Orthogonality and completeness of Volkov states via Ritus matrices

The setting and the claim

Student: A plane wave dresses each momentum of a Dirac particle differently. Why should the dressed states still be orthogonal, let alone complete?

Lecturer: Let us fix conventions and state the claim first. Put ħ = c = 1 and take the metric (+, −, −, −). The Dirac matrices obey (γ^μ γ^ν + γ^ν γ^μ)/2 = g^μν, with γ⁰ Hermitian and the spatial ones anti-Hermitian. I write γ·a for the slashed vector γ^μ a_μ. The particle has mass m and signed charge e, negative for an electron. For a spinor ψ̄ = ψ†γ⁰, and for a matrix M̄ = γ⁰M†γ⁰. The bar reverses products and leaves γ·a unchanged when a is real.

The field is a prescribed classical plane wave travelling along z in vacuum. Write x = (t, x⊥, z), n = (1, 0, 0, 1), k = ωn and φ = k·x = ω(t − z). The potential A = (0, A⊥(φ), 0) is real, smooth, and bounded together with its derivatives. Therefore

k·k = 0,  k·A = 0.  (1)

Student: My field has two colours, 800 nm and 400 nm. That is two wave vectors.

Lecturer: If both travel along z, the wave vectors are k and 2k. Their sum is a function of the single phase φ, so it is a potential of this kind. For a four-momentum p with k·p ≠ 0 define

N_p = e(γ·k)(γ·A)/(2k·p),
f_p = (e p·A − e² A·A/2)/(k·p),
Θ_p = ∫₀^φ f_p dφ′.  (2)

The Ritus matrix is the 4 × 4 matrix

E_p(x) = (1 + N_p) exp(iS_p),  S_p = −p·x − Θ_p.  (3)

With D = γ·(i∂ − eA), the claims are

D E_p = E_p γ·p,  (4)

∫d⁴x Ē_p′(x) E_p(x) = (2π)⁴ δ⁴(p − p′),  (5)

∫d⁴p/(2π)⁴ E_p(x) Ē_p(x′) = δ⁴(x − x′),  (6)

with a unit matrix understood on the right of (5) and (6). It will follow that

G(x, x′) = ∫d⁴p/(2π)⁴ E_p(x) [i(γ·p + m)/(p² − m² + i0)] Ē_p(x′)  (7)

obeys (D − m)G = iδ⁴(x − x′) with the Feynman boundary condition.

Student: Where is the mass shell? And your denominators vanish at k·p = 0, in the middle of the integration range.

Lecturer: The four components of p are independent here. A Volkov state is ψ = E_p u with p² = m² and (γ·p − m)u = 0; by (4) it solves (D − m)ψ = 0.

As for the denominators, (5) to (7) are statements about kernels acting on wave packets. Call a packet admissible if it is square-integrable and its Fourier transform vanishes in a strip |k·p| < κ, for some κ > 0 that may depend on the packet. The plane k·p = 0 has measure zero, so these packets are dense among the square-integrable ones. Where D or G acts, I also take them smooth and rapidly decreasing.

Both derivations use one piece of algebra. By (1), (γ·k)² = 0 and γ·k anticommutes with γ·A. Hence

(γ·k)N_p = N_p(γ·k) = 0,  N_p² = 0,  N̄_p = −N_p.  (8)

First route: integration in light-front coordinates

Student: Start with (4). I have seen it for p on the mass shell, and I doubt it elsewhere.

Lecturer: Differentiate (3). The derivative i∂ acting on the exponential gives p + k f_p. Acting on N_p it gives a term with the factor (γ·k) dN_p/dφ, which vanishes because (γ·k)² = 0. Using (8),

D E_p = [γ·p + (γ·k)f_p + (γ·p)N_p − eγ·A − e(γ·A)N_p] exp(iS_p).

Move γ·p through the two factors of N_p, and γ·A through γ·k:

(γ·p)N_p = N_p(γ·p) + eγ·A − (γ·k) e p·A/(k·p),

−e(γ·A)N_p = (γ·k) e² A·A/(2k·p).

The terms eγ·A cancel. The terms along γ·k add up to −(γ·k)f_p and cancel the one already present. What remains is (1 + N_p)(γ·p) exp(iS_p), which is (4). The value of p² never entered.

Student: Fine. But in (5) the two matrices have different momenta. The phases Θ_p and Θ_p′ do not cancel, and neither do N_p and N_p′.

Lecturer: They cancel after three of the four integrations. Introduce

τ = t − z,  σ = (t + z)/2,  η = p⁰ − p_z,  ρ = (p⁰ + p_z)/2.

Both changes of variables have Jacobian of modulus 1, and

φ = ωτ,  k·p = ωη,  p² = 2ηρ − p⊥²,

p·x = ησ + ρτ − p⊥·x⊥.

Now write

E_p(x) = W(τ; η, p⊥) exp(−ip·x),  W = (1 + N_p) exp(−iΘ_p).  (9)

The matrix W does not depend on σ or x⊥. It does not depend on ρ either, because p enters (2) through k·p = ωη and p·A = −p⊥·A⊥. At equal arguments the real phase cancels, and (8) gives

W̄W = (1 − N_p)(1 + N_p) = 1,  WW̄ = (1 + N_p)(1 − N_p) = 1.  (10)

In (5), integrate over σ and x⊥ first. They occur in the plane-wave factors alone, so the left side becomes

(2π)³ δ(η − η′) δ²(p⊥ − p⊥′) ∫dτ W̄(τ; η′, p⊥′) W(τ; η, p⊥) exp[−i(ρ − ρ′)τ].

The delta functions make the arguments of W̄ and W equal. By (10) their product is 1, and the last integral is 2π δ(ρ − ρ′). That proves (5).

Student: Orthogonality does not imply completeness. You could be missing states.

Lecturer: So (6) needs its own calculation, and now we begin with the momentum ρ. Since W does not contain ρ, that integral gives 2π δ(τ − τ′), and the left side of (6) becomes

δ(τ − τ′) ∫dη d²p⊥/(2π)³ W(τ; η, p⊥) W̄(τ′; η, p⊥) exp[−iη(σ − σ′) + ip⊥·(x⊥ − x⊥′)].

The delta function sets τ′ = τ, so WW̄ = 1. The remaining integrals give δ(σ − σ′) δ²(x⊥ − x⊥′). That proves (6).

Student: You chose a convenient order of integration each time, and none of these integrals converges absolutely. What allows that?

Lecturer: Look at what happens to a packet. Given a spinor amplitude a(p), form

ψ(x) = ∫d⁴p/(2π)⁴ E_p(x) a(p).

By (9) this map consists of three operations: a Fourier transform from ρ to τ, a multiplication by W at fixed τ, η and p⊥, and a Fourier transform from η and p⊥ to σ and x⊥. The transforms are invertible by Plancherel's theorem. For |η| ≥ κ/ω the matrix W is bounded, because A is, and it has the bounded inverse W̄. Undoing the three operations in reverse order gives a(p) = ∫d⁴x Ē_p(x) ψ(x). Equations (5) and (6) say that this is a left inverse and a right inverse. My orders of integration are the orders in which the operations undo one another.

Student: And the propagator?

Lecturer: Apply D − m to (7). By (4) it passes through E_p and becomes γ·p − m. Since (γ·p − m)(γ·p + m) = p² − m², the bracket reduces to i, and (6) gives iδ⁴(x − x′).

Student: A retarded Green function would pass that test too. Why should the vacuum i0 keep its meaning inside the field?

Lecturer: Because W does not contain ρ, the field leaves the ρ integral untouched. Let p̃ be the on-shell momentum with the given η and p⊥, so that ρ̃ = (p⊥² + m²)/(2η). Then

p² − m² = 2η(ρ − ρ̃),  γ·p = γ·p̃ + (ρ − ρ̃) γ·n.

The pole lies below the real ρ axis for η > 0 and above it for η < 0. Put Δ = τ − τ′ and close the contour below for Δ > 0 and above for Δ < 0. With H the unit step function,

∫dρ/(2π) exp(−iρΔ) i(γ·p + m)/(p² − m² + i0)
= H(ηΔ) (γ·p̃ + m) exp(−iρ̃Δ)/(2|η|) + i(γ·n) δ(Δ)/(2η).  (11)

The last term comes from the part of the numerator that cancels the pole, and it is confined to equal τ. The energy p̃⁰ = ρ̃ + η/2 has the sign of η. Thus positive-energy Volkov solutions propagate towards later τ and negative-energy ones towards earlier τ. That is the Feynman boundary condition.

Second route: a similarity transformation of the Dirac operator

Student: All of that started from a formula you handed me. Can you get the result without knowing (3), and without those integrals?

Lecturer: Yes. We construct an operator that turns the free Dirac operator into D. Let P_μ = i∂_μ and K = k·P. For a function g of the phase,

[P_μ, g(φ)] = ik_μ dg/dφ.  (12)

Contracting with k or with a transverse vector gives zero. So φ, K and the two components of P⊥ are mutually commuting self-adjoint operators, and functions of them have no ordering ambiguity. Rule (12) still holds when g depends on K and P⊥ as well. On an admissible packet K can be inverted.

We need a generator whose commutator with γ·P produces −eγ·A. Try

N = (e/2)(γ·k)(γ·A)/K,

which has the properties (8). The anticommutation rule gives

[N, γ^μ] = (e/K)(A^μ γ·k − k^μ γ·A).

The commutator of P_μ with N contributes a term containing (γ·k) dN/dφ, which is zero. Therefore

[N, γ·P] = −eγ·A + (γ·k) e A·P/K.

Next, N commutes with γ·k, while [N, γ·A] = (e/K)(A·A) γ·k. So

[N, [N, γ·P]] = −(γ·k) e² A·A/K,

and the third commutator vanishes. The expansion in nested commutators terminates:

exp(N) (γ·P) exp(−N) = D + (γ·k) f,
f = (e A·P − e² A·A/2)/K.  (13)

Student: You have the potential you wanted, but also a term you did not want.

Lecturer: That term lies along γ·k, so by (12) a phase can remove it. Define Θ = ∫₀^φ f dφ′, at fixed K and P⊥. Then (12) gives

exp(−iΘ) P_μ exp(iΘ) = P_μ − k_μ f.

Set U = exp(N) exp(−iΘ). Since N commutes with (γ·k)f, this shift cancels the unwanted term in (13):

U (γ·P) U⁻¹ = D.  (14)

For |K| ≥ κ both U and U⁻¹ are bounded. They commute with K, so they map admissible packets to admissible packets.

Student: A similarity transformation can skew an orthogonal basis. Why does this one not?

Lecturer: Take the pairing ⟨χ, ψ⟩ = ∫d⁴x χ̄ψ, and let the bar of an operator denote its adjoint in this pairing. The operator Θ is a real function of commuting self-adjoint operators and contains no Dirac matrix, so it equals its adjoint. The operator N changes sign under the bar, by (8). Hence

Ū = exp(iΘ) exp(−N) = U⁻¹,  that is,  ŪU = UŪ = 1.  (15)

Now let U act on Φ_p = exp(−ip·x) times the unit matrix. On Φ_p, multiplied by any function of φ, the operators K and P⊥ take the values k·p and p⊥. Also exp(N) = 1 + N. Therefore

UΦ_p = (1 + N_p) exp(−iΘ_p − ip·x) = E_p(x).

Formula (3) has come out of the construction. From (14), DUΦ_p = U(γ·P)Φ_p = E_p γ·p, which is (4). From ŪU = 1,

⟨E_p′, E_p⟩ = ⟨Φ_p′, Φ_p⟩ = (2π)⁴ δ⁴(p − p′),

which is (5). For closure, take an admissible ψ and expand Ūψ in free plane waves:

Ūψ = ∫d⁴p/(2π)⁴ Φ_p ⟨Φ_p, Ūψ⟩ = ∫d⁴p/(2π)⁴ Φ_p ⟨E_p, ψ⟩.

Apply U and use UŪ = 1. The result is ψ = ∫d⁴p/(2π)⁴ E_p ⟨E_p, ψ⟩, which is (6).

Finally, let G₀ = i(γ·P + m)/(P² − m² + i0) be the free Feynman propagator and put G = U G₀ Ū. Then

(D − m)G = U(γ·P − m)G₀Ū = i.

Inserting free plane waves on either side of G₀ gives (7). Since U commutes with φ and K, it changes neither the value of t − z nor the sign of k·p, so G inherits the boundary condition of G₀.

Student: So U is unitary?

Lecturer: It preserves the pairing with γ⁰, which is indefinite. With the dagger in place of the bar, use tr N_p = 0 and (γ·n)†(γ·n) = 2(1 − γ⁰γ³) to find

(1/4) tr(E_p†E_p) = 1 + e²|A⊥|²/(2η²).

This exceeds 1 wherever A ≠ 0, so the bar in (5) and (6) cannot be replaced by a dagger.

Student: An indefinite pairing is no probability. What about the norm of the physical states?

Lecturer: Use the flux of the Dirac current through a surface of constant τ. Its density is ψ̄(γ·n)ψ = ψ†(1 − γ⁰γ³)ψ, which is non-negative because γ⁰γ³ is Hermitian with square 1. By (8),

(1 − N_p′)(γ·n)(1 + N_p) = γ·n.

Take positive-energy states ψ_ps = E_p u_s, with spin label s and ū_s′ γ^μ u_s = 2p^μ δ_ss′. The integrals over σ and x⊥ set η′ = η and p⊥′ = p⊥. On the mass shell this also sets ρ′ = ρ, so all phases cancel:

∫dσ d²x⊥ ψ̄_p′s′ (γ·n) ψ_ps = (2π)³ 2η δ(η − η′) δ²(p⊥ − p⊥′) δ_ss′.  (16)

This holds at every τ and is the same as for free particles.

The two-colour field

Student: I still have an objection. In my periodic field E_p is a sum of sidebands spaced by k. Then E_p and E_(p+k) are built from the same plane waves. How can they be orthogonal?

Lecturer: Their sideband amplitudes must cancel in the overlap. Let us compute them for an electron, with both colours polarised along ε = (0, 1, 0, 0) and in phase:

eA = m ξ(φ) ε,  ξ(φ) = ξ₁ cos φ + ξ₂ cos 2φ.

At 800 nm the photon energy is ω = 1.55 eV, and m/ω = 3.30 × 10⁵. As assumed model amplitudes take ξ₁ = 0.003 and ξ₂ = 0.0015. Choose p = (m, 0, 0, 0). Then (2) gives

f_p = mξ²/(2ω),  N_p = ξΓ,  Γ = (γ·n)(γ·ε)/2.

Expanding ξ² in harmonics and integrating, Θ_p = f₀φ + θ(φ), where

f₀ = m(ξ₁² + ξ₂²)/(4ω) = 0.927,

θ = b₁ sin φ + b₂ sin 2φ + b₃ sin 3φ + b₄ sin 4φ,

b₁ = mξ₁ξ₂/(2ω) = 0.742,
b₂ = mξ₁²/(8ω) = 0.371,
b₃ = mξ₁ξ₂/(6ω) = 0.247,
b₄ = mξ₂²/(16ω) = 0.0464.

The odd harmonics of θ are the difference and sum frequencies of the two colours. The term f₀φ shifts p to the quasi-momentum q = p + f₀k, raising the energy by f₀ω = 1.44 eV. The periodic remainder has a Fourier series:

E_p = Σ_j C_j exp[−i(q + jk)·x],  C_j = B_j + X_j Γ,

with j running over all integers. Because θ is odd and ξ is even, the coefficients are real:

B_j = (1/π) ∫₀^π cos(jφ − θ) dφ,

X_j = ξ₁(B_(j−1) + B_(j+1))/2 + ξ₂(B_(j−2) + B_(j+2))/2.

Adding lk to p, with l an integer, changes neither k·p nor p·A. So E_(p+lk) has the same coefficients, moved along by l places, as you suspected. Its overlap with E_p is proportional to the sum of the products C̄_(j−l) C_j. Parseval's theorem and (10) give

Σ_j C̄_(j−l) C_j = (1/2π) ∫ exp(ilφ) W̄W dφ = δ_l0,  (17)

where the integral runs over one period. Since the bar reverses the sign of Γ and Γ² = 0, the part proportional to the unit matrix is

Σ_j B_(j−l) B_j = δ_l0.  (18)

Student: Show me the cancellation in numbers.

Lecturer: The central coefficients are B₋₂ = -0.1293, B₋₁ = -0.4228, B₀ = 0.8237, B₁ = 0.2487 and B₂ = 0.1660. Here are the sums (18) for l = 0 and l = 1, cut off at |j| ≤ J:

J = 1:  norm 0.919126,  overlap -0.088792
J = 2:  norm 0.963381,  overlap -0.041308
J = 4:  norm 0.997750,  overlap -0.003933
J = 8:  norm 0.999996,  overlap -0.000009

The norm tends to 1 and the overlap to 0. The two matrices share their sidebands, and the products of the amplitudes sum to zero.

The overlap drops to −0.29 at the central sideband, and the sidebands above it bring it back to 0. The figure shows this by accumulating the sums (18) from below, over all j ≤ L, for ξ₁ = 0.003 and ξ₂ = 0.0015. The norm has no negative terms and climbs to 1 over the same few sidebands.

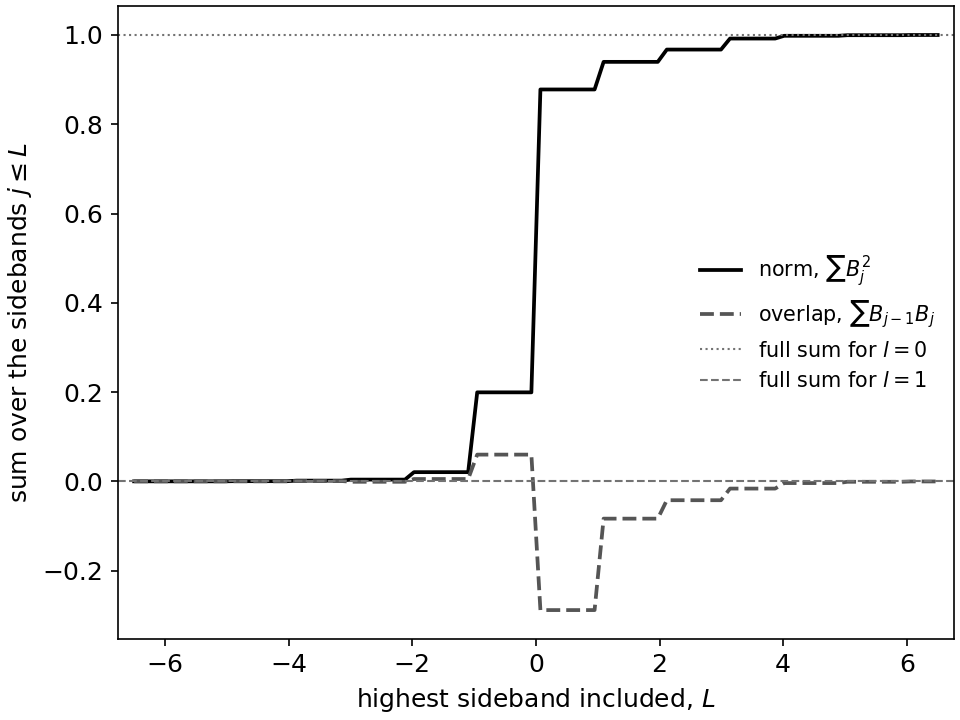

What each route assumes

Student: Then list what I have had to accept. First, what is common to both?

Lecturer: The field is prescribed, fills unbounded flat spacetime and depends on one phase, with k·k = 0 and k·A = 0. These conditions give the nilpotent algebra in (8). The potential is real, which makes Θ_p real and N̄_p = −N_p. It is smooth and bounded, with bounded derivatives. The relations act on admissible packets, which keep away from k·p = 0. The i0 in (7) is a choice of boundary condition added to (4), (5) and (6).

Neither proof of those three relations uses the mass shell, a weak field, a particular polarisation or a field that switches off. Periodicity entered with the sideband sums (17) and (18), and the mass shell with the physical states in (16).

Student: And the first route on its own?

Lecturer: It takes the form (3) as given and verifies (4) by differentiation. It needs coordinates adapted to the wave, in which W is independent of σ, x⊥ and ρ. It then uses the pointwise identities (10) and Plancherel's theorem, applied to one group of variables at a time. Orthogonality and closure are two separate integrations, and the boundary condition is read from the pole in (11).

Student: And the second?

Lecturer: It assumes no solution in advance. It uses the commutator (12), the spectral theorem for the commuting operators φ, K and P⊥, and the inverse of K on admissible packets. It takes over the orthogonality and completeness of free plane waves, and the free Feynman propagator. The commutator series in (13) terminates, so its convergence is no extra assumption. Orthogonality is then ŪU = 1, completeness is UŪ = 1, and the dressed propagator is U G₀ Ū.